Dear colleague,

A tall FinFET source is fed along its whole height, so its series resistance is not that of a bar carrying the same current from end to end. For a pillar of height $H$, cross-section $A$ and resistivity $\rho$ that receives its current uniformly along the height, I derive below a resistance $\frac{1}{3}\,\rho H/A$ with a contact at one end and $\frac{1}{12}\,\rho H/A$ with contacts at equal potential above and below. I then add the resistance of the contact interfaces, let the feed respond to the voltage in the pillar, and put in numbers for one model source.

\paragraph{Premises and conventions.}
Let $z$ run upward from the backside face, $z=0$, to the front face, $z=H$, and let $s=z/H$. Currents are conventional currents. In an n-channel transistor the current $I>0$ enters the source from the channel and leaves through the source contacts. In a p-channel transistor every current and voltage below changes sign, which leaves the resistances unchanged. The premises are these.

\begin{enumerate}
\item The current is steady, and $\rho$ and $A$ do not depend on $z$.
\item The voltage $V$ is uniform over each horizontal cross-section. The resistance derived here therefore belongs to vertical transport, and lateral voltage drops are set to zero.
\item The channel feeds the pillar uniformly: a slice of thickness $dz$ receives the current $I\,dz/H$.
\item Current leaves through contacted end faces, each covered completely by its contact. The rest of the surface, apart from the channel side, is insulating.
\item The contact metal is an equipotential at $V=0$. If there are two contacts, they are tied together at this potential. Until I say otherwise, the interface between metal and pillar has no resistance.
\end{enumerate}

The natural unit of resistance is the end-to-end value
\begin{equation}
R_p=\frac{\rho H}{A}.
\label{eq:rp}
\end{equation}

\paragraph{The current in the pillar.}
Let $i(z)$ be the total upward current through the cross-section at height $z$. Charge conservation in a slice requires that the current leaving at its top equal the current entering at its bottom plus the feed:
\begin{equation}
i(z+dz)=i(z)+\frac{I}{H}\,dz,
\qquad\text{so}\qquad
\frac{di}{ds}=I .
\label{eq:balance}
\end{equation}
Let a fraction $b$ of the total current leave through the backside. That current flows downward, hence $i=-bI$ at $s=0$. Integration of \eqref{eq:balance} gives
\begin{equation}
i(s)=I\,(s-b).
\label{eq:current}
\end{equation}
At the front face this equals $(1-b)I$, which is the remainder of the current, as it must be. The current changes direction at $s=b$.

\paragraph{The voltage fixes the split.}
A slice has vertical resistance $\rho\,dz/A=R_p\,ds$. Ohm's law, with current flowing toward lower voltage, reads
\begin{equation}
\frac{dV}{ds}=-R_p\,i(s)=-R_pI\,(s-b).
\label{eq:ohm}
\end{equation}
Integrating from the backside face, I find
\begin{equation}
V(s)=V(0)-R_pI\left(\frac{s^2}{2}-bs\right),
\label{eq:profile}
\end{equation}
and therefore, between the two ends,
\begin{equation}
V(1)-V(0)=R_pI\left(b-\frac12\right).
\label{eq:difference}
\end{equation}

With a front contact alone, no current can leave below, so $b=0$. The condition $V(1)=0$ then sets the constant in \eqref{eq:profile}:
\begin{equation}
V_{\mathrm I}(s)=\frac{R_pI}{2}\,(1-s^2).
\label{eq:vone}
\end{equation}
With front and backside contacts at equal potential, the left side of \eqref{eq:difference} vanishes. Hence $b=1/2$: half of the current leaves at each end. With $V(0)=0$ the profile becomes
\begin{equation}
V_{\mathrm{II}}(s)=\frac{R_pI}{2}\,s(1-s).
\label{eq:vtwo}
\end{equation}
The subscripts I and II count the contacts.

\paragraph{The dissipation.}
The heat released per unit time in a slice is $i^2R_p\,ds$. Define the dissipation-equivalent resistance as the total power $P$ divided by $I^2$. From \eqref{eq:current},
\begin{equation}
\frac{P}{I^2}=R_p\int_0^1(s-b)^2\,ds
=R_p\left(\frac13-b+b^2\right)
=R_p\left[\frac1{12}+\left(b-\frac12\right)^2\right].
\label{eq:power}
\end{equation}
Setting $b=0$ and $b=1/2$ gives the two results:
\begin{equation}
R_{\mathrm I}=\frac{1}{3}\,\frac{\rho H}{A},
\qquad
R_{\mathrm{II}}=\frac{1}{12}\,\frac{\rho H}{A},
\qquad
\frac{R_{\mathrm I}}{R_{\mathrm{II}}}=4 .
\label{eq:main}
\end{equation}
A backside contact without a front contact has $b=1$ and gives $R_{\mathrm I}$ again. The square in \eqref{eq:power} also shows that the equal-potential split has the least dissipation of all splits of the same uniform feed.

You can trace the factor of four without the integral over the whole pillar. With two contacts the current vanishes at $s=1/2$, so an insulating cut at mid-height changes nothing. Each half is a pillar of height $H/2$ with one contact, and its resistance is $\frac{1}{3}\,\rho(H/2)/A=R_p/6$. The two halves carry equal currents to the same potential. Their combined dissipation is $2(I/2)^2R_p/6=I^2R_p/12$. One factor of two comes from the shorter path and the other from the division of the current.

\paragraph{The same resistance as a mean voltage.}
The dissipation has a direct electrical meaning. The feed delivers current at the local voltage $V(s)$, so the power it delivers to the pillar is $\int_0^1 V\,(di/ds)\,ds$. Integration by parts and \eqref{eq:ohm} give
\begin{equation}
I\int_0^1V\,ds
=\bigl[V\,i\bigr]_0^1-\int_0^1 i\,\frac{dV}{ds}\,ds
=\bigl[V\,i\bigr]_0^1+R_p\int_0^1 i^2\,ds .
\label{eq:parts}
\end{equation}
At each end either $V$ or $i$ is zero, so the boundary term vanishes. With $\langle V\rangle=\int_0^1V\,ds$ this becomes
\begin{equation}
\frac{\langle V\rangle}{I}=\frac{P}{I^2}.
\label{eq:mean}
\end{equation}
The dissipation-equivalent resistance is thus the height-averaged source voltage per unit of total current. Direct averages of \eqref{eq:vone} and \eqref{eq:vtwo} reproduce $R_pI/3$ and $R_pI/12$.

The largest voltages are $R_pI/2$, at the uncontacted end, and $R_pI/8$, at mid-height. They too differ by a factor of four. In both arrangements the largest voltage is $3/2$ times the mean.

The voltage $V$ in the pillar, in units of $R_pI$, is plotted against the relative height $s$ for uniform feed and interfaces without resistance; the horizontal lines mark the two means, 1/3 and 1/12. With the front contact alone the voltage falls all the way from the backside face to the front face, whereas with both contacts it forms a low arch that peaks at mid-height.

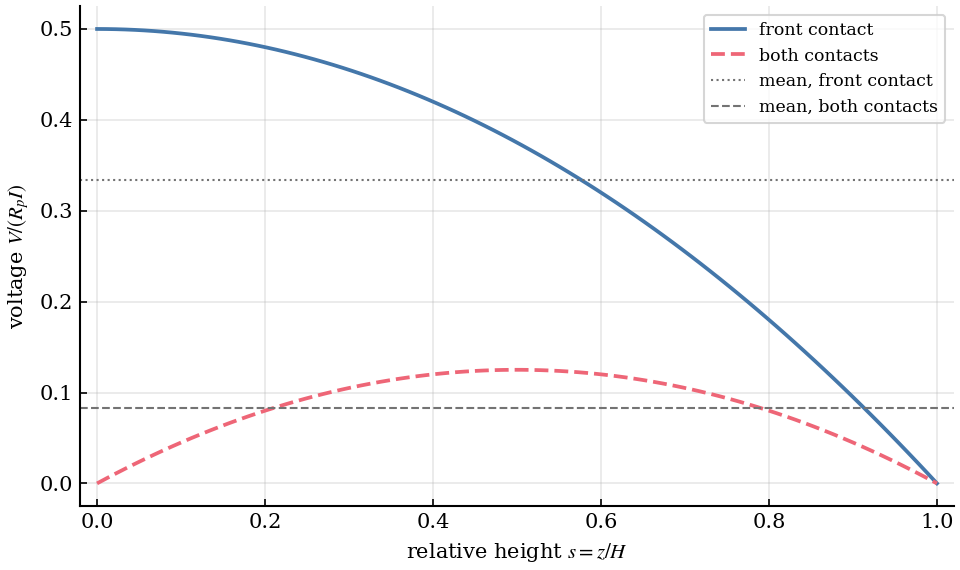

\paragraph{Adding the contact interfaces.}
Now let the front and backside interfaces have resistances $R_f$ and $R_b$. The metal stays at $V=0$, but the pillar ends are raised by the interface drops:
\begin{equation}
V(1)=(1-b)IR_f,\qquad V(0)=bIR_b .
\label{eq:drops}
\end{equation}
Inserting these in \eqref{eq:difference} gives $(1-b)R_f-bR_b=R_p(b-1/2)$, hence
\begin{equation}
b=\frac{R_f+R_p/2}{R_f+R_b+R_p}.
\label{eq:split}
\end{equation}
The boundary term in \eqref{eq:parts} is now $I^2[(1-b)^2R_f+b^2R_b]$, the heat released in the interfaces. The mean voltage per unit current therefore includes the interfaces:
\begin{equation}
R_{\mathrm{tot}}
=R_p\left(\frac13-b+b^2\right)+(1-b)^2R_f+b^2R_b .
\label{eq:total}
\end{equation}
Collecting powers of $b$, I obtain
\begin{equation}
R_{\mathrm{tot}}=\frac{R_p}{3}+R_f-2b\left(R_f+\frac{R_p}{2}\right)
+b^2(R_f+R_b+R_p),
\end{equation}
and substitution of \eqref{eq:split} gives
\begin{equation}
R_{\mathrm{tot}}=\frac{R_p}{3}+R_f
-\frac{(R_f+R_p/2)^2}{R_f+R_b+R_p}.
\label{eq:closed}
\end{equation}
The first two terms are the result for the front contact alone, which is recovered as $R_b\to\infty$. The last term is the gain from the backside contact. It is positive for every finite $R_b$, so even a poor backside contact lowers the resistance within these premises.

If both interfaces have the same specific contact resistivity $\rho_c$, then $R_f=R_b=R_c=\rho_c/A$. Equation \eqref{eq:split} returns $b=1/2$, and the totals are
\begin{equation}
R_{\mathrm I}^{\mathrm{tot}}=\frac{R_p}{3}+R_c,
\qquad
R_{\mathrm{II}}^{\mathrm{tot}}=\frac{R_p}{12}+\frac{R_c}{2}.
\label{eq:totals}
\end{equation}
Their ratio is
\begin{equation}
\frac{R_{\mathrm I}^{\mathrm{tot}}}{R_{\mathrm{II}}^{\mathrm{tot}}}
=\frac{4R_p+12R_c}{R_p+6R_c}
=2+\frac{2}{1+6\rho_c/(\rho H)} .
\label{eq:ratio}
\end{equation}
The area has cancelled. The ratio falls from four, when $\rho_c\ll\rho H$, to two, when $\rho_c\gg\rho H$. In the second limit the backside contact merely doubles the interface area.

\paragraph{When the feed responds to the voltage.}
Uniform feed was a premise. To see what it requires, replace it with a linear channel of total resistance $R_{ch}$, distributed uniformly over the height, whose far side is held at $V_0$. Set the interface resistances to zero again. A slice $ds$ of the channel has conductance $ds/R_{ch}$, so
\begin{equation}
\frac{di}{ds}=\frac{V_0-V(s)}{R_{ch}} .
\label{eq:feed}
\end{equation}
Let $u=V_0-V$. Ohm's law gives $du/ds=R_p\,i$, and one more derivative gives
\begin{equation}
\frac{d^2u}{ds^2}=\kappa^2u,\qquad \kappa^2=\frac{R_p}{R_{ch}} .
\label{eq:transfer}
\end{equation}
The length $H/\kappa$ is the transfer length of this vertical contact problem.

For a front contact alone, $i(0)=0$ requires $du/ds=0$ at $s=0$, while $u(1)=V_0$. For two contacts, $u(0)=u(1)=V_0$. The solutions are
\begin{equation}
u_{\mathrm I}=V_0\,\frac{\cosh\kappa s}{\cosh\kappa},
\qquad
u_{\mathrm{II}}=V_0\,\frac{\cosh[\kappa(s-1/2)]}{\cosh(\kappa/2)} .
\label{eq:usol}
\end{equation}
The total current is $I=\int_0^1(u/R_{ch})\,ds$, which yields
\begin{equation}
I_{\mathrm I}=\frac{V_0}{R_{ch}}\,\frac{\tanh\kappa}{\kappa},
\qquad
I_{\mathrm{II}}=\frac{V_0}{R_{ch}}\,\frac{\tanh(\kappa/2)}{\kappa/2}.
\label{eq:icurrents}
\end{equation}
Define the excess resistance as $R_x=V_0/I-R_{ch}$, the amount that the pillar adds to the channel as seen from the terminals. Then
\begin{equation}
R_{x,\mathrm I}=R_{ch}\,(\kappa\coth\kappa-1),
\qquad
R_{x,\mathrm{II}}=R_{ch}\left(\frac{\kappa}{2}\coth\frac{\kappa}{2}-1\right).
\label{eq:excess}
\end{equation}
The expansion $x\coth x=1+x^2/3-x^4/45+\dots$, together with $R_{ch}=R_p/\kappa^2$, gives
\begin{equation}
R_{x,\mathrm I}=\frac{R_p}{3}\left(1-\frac{\kappa^2}{15}+\dots\right),
\qquad
R_{x,\mathrm{II}}=\frac{R_p}{12}\left(1-\frac{\kappa^2}{60}+\dots\right).
\label{eq:expansion}
\end{equation}
For $R_p\ll R_{ch}$ the feed becomes uniform, because $u\to V_0$ at every height, and \eqref{eq:main} returns. In that limit the dissipation-equivalent resistance is also the series resistance that you would infer from the terminals of this linear device.

\paragraph{A tall FinFET source in numbers.}
Take a model n-type source of height 60 nm with a rectangular cross-section of 20 nm by 25 nm, carrying 50 $\mu$A. I assume a resistivity of 3 $\Omega\,\mu$m, a specific contact resistivity of 0.1 $\Omega\,\mu$m$^2$ at both end faces, and a channel resistance of 5000 $\Omega$. The results belong to this model.

Equation \eqref{eq:rp} gives $R_p=$ 360 $\Omega$, and each interface has $R_c=$ 200 $\Omega$. Equations \eqref{eq:main} and \eqref{eq:totals} then give the following values for uniform feed.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Front contact & Both contacts\\
\hline
Pillar resistance ($\Omega$) & 120 & 30\\
Pillar and interfaces ($\Omega$) & 320 & 130\\
Mean source voltage, with interfaces (mV) & 16 & 6.50\\
\hline
\end{tabular}
\end{center}

The pillar part falls by a factor of 4, but the total falls by a factor of 2.46, in agreement with \eqref{eq:ratio}. Of the 190 $\Omega$ saved by the backside contact, 90 $\Omega$ comes from the pillar and 100 $\Omega$ from the interfaces.

The premise of uniform feed can be checked with the same model, with the interface resistances set to zero. Here $\kappa^2=$ 0.0720, and \eqref{eq:excess} gives 119.4 $\Omega$ for the front contact and 29.96 $\Omega$ for both. These lie below the uniform-feed pillar values by 0.48 and 0.12 percent, respectively.